# The integrated potential of a vacancy

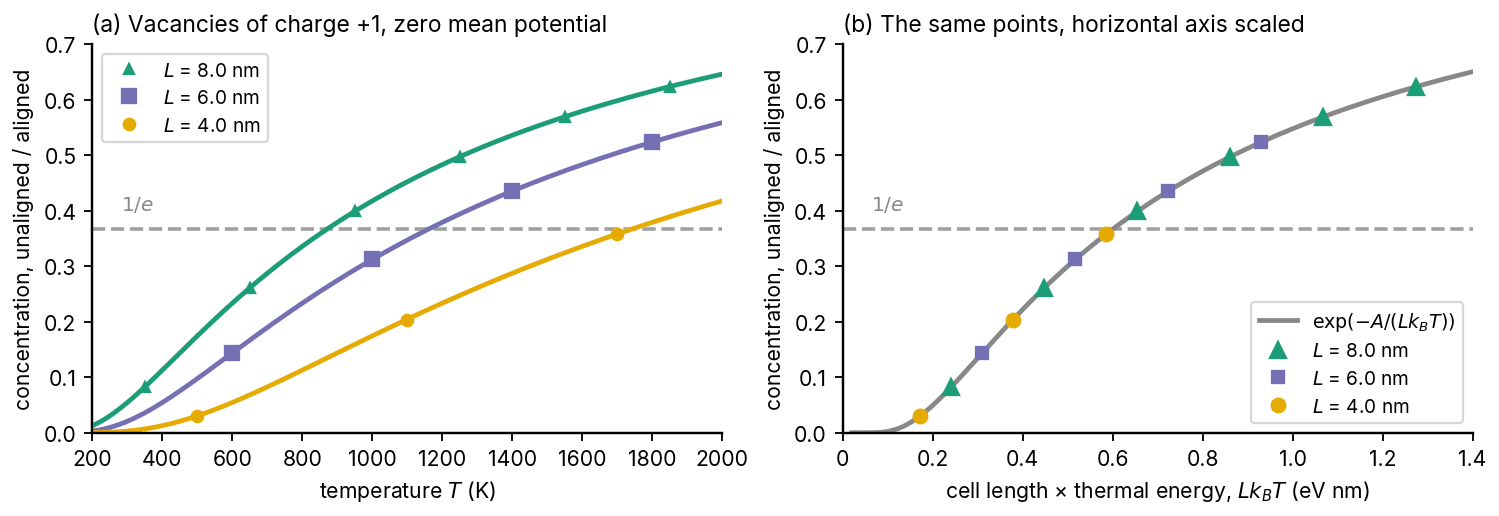

A charged vacancy's formation energy combines a defect calculation with a Fermi level taken from a bulk calculation, so the two potentials must be aligned far from the vacancy. Suppose that each cell's potential is instead set to zero mean. The figure shows what this does to the equilibrium concentration in a model one-dimensional crystal with finite-range forces, at a fixed Fermi level. The points use formation energies from self-consistent Hartree calculations.

Let $A$ be the change in an electron's potential energy caused by the vacancy, integrated along the chain. In a cell of length $L$, the vacancy raises the mean potential by $A/L$. Forcing the mean back to zero lowers the distant crystal by that amount. The bulk Fermi level is then too high on the defect cell's scale, and a vacancy of charge $+1$, which gives one electron to the reservoir, costs $A/L$ too much. The concentration is multiplied by

$$r=\exp\left(-\frac{A}{Lk_BT}\right).$$

In panel (b), the points from all three cell lengths fall on one curve. A single hidden parameter, $A$, sets its horizontal scale.

## Two readings of one parameter

Start with the slope. With $x=Lk_BT$, setting $d^2r/dx^2=0$ puts the steepest point at $x=A/2$. Its height is $e^{-2}\approx0.135$, whatever the value of $A$, and its slope is $4e^{-2}/A$. In panel (b), the lowest green triangle and the middle yellow circle bracket this height. They lie near $(0.24, 0.08)$ and $(0.38, 0.20)$, so

$$A\approx\frac{4e^{-2}}{0.12/0.14}\approx0.63\ \text{eV nm}.$$

A chord cannot be steeper than the steepest tangent, so, reading error aside, this estimate is an upper bound.

The dashed line gives a sharper value. Where the curve meets it, the exponent is $-1$ and the horizontal coordinate is $A$ itself. Read it there. Panel (a) offers a check: multiply the temperature at which any one coloured curve crosses the dashed line by $k_B$ and by that curve's $L$.

## What the parameter contains

Removing the anion removes a short-range attractive well, which contributes $+1.60$ eV nm to the integral. The net positive charge left behind attracts electrons and contributes $-1.00$ eV nm. Their sum should match your crossing. The alignment error therefore measures the net strength of the defect's potential, but not its shape: a deep, narrow disturbance and a shallow, wide one with equal integrals would give the same curve, provided that both fade out well inside the cell.

In three dimensions, a potential change with a finite integral gives an offset proportional to the inverse cell volume, so $L$ in the scaled axis would become $L^3$ for a cubic cell. The long-range Coulomb part has no such finite integral and must be treated separately.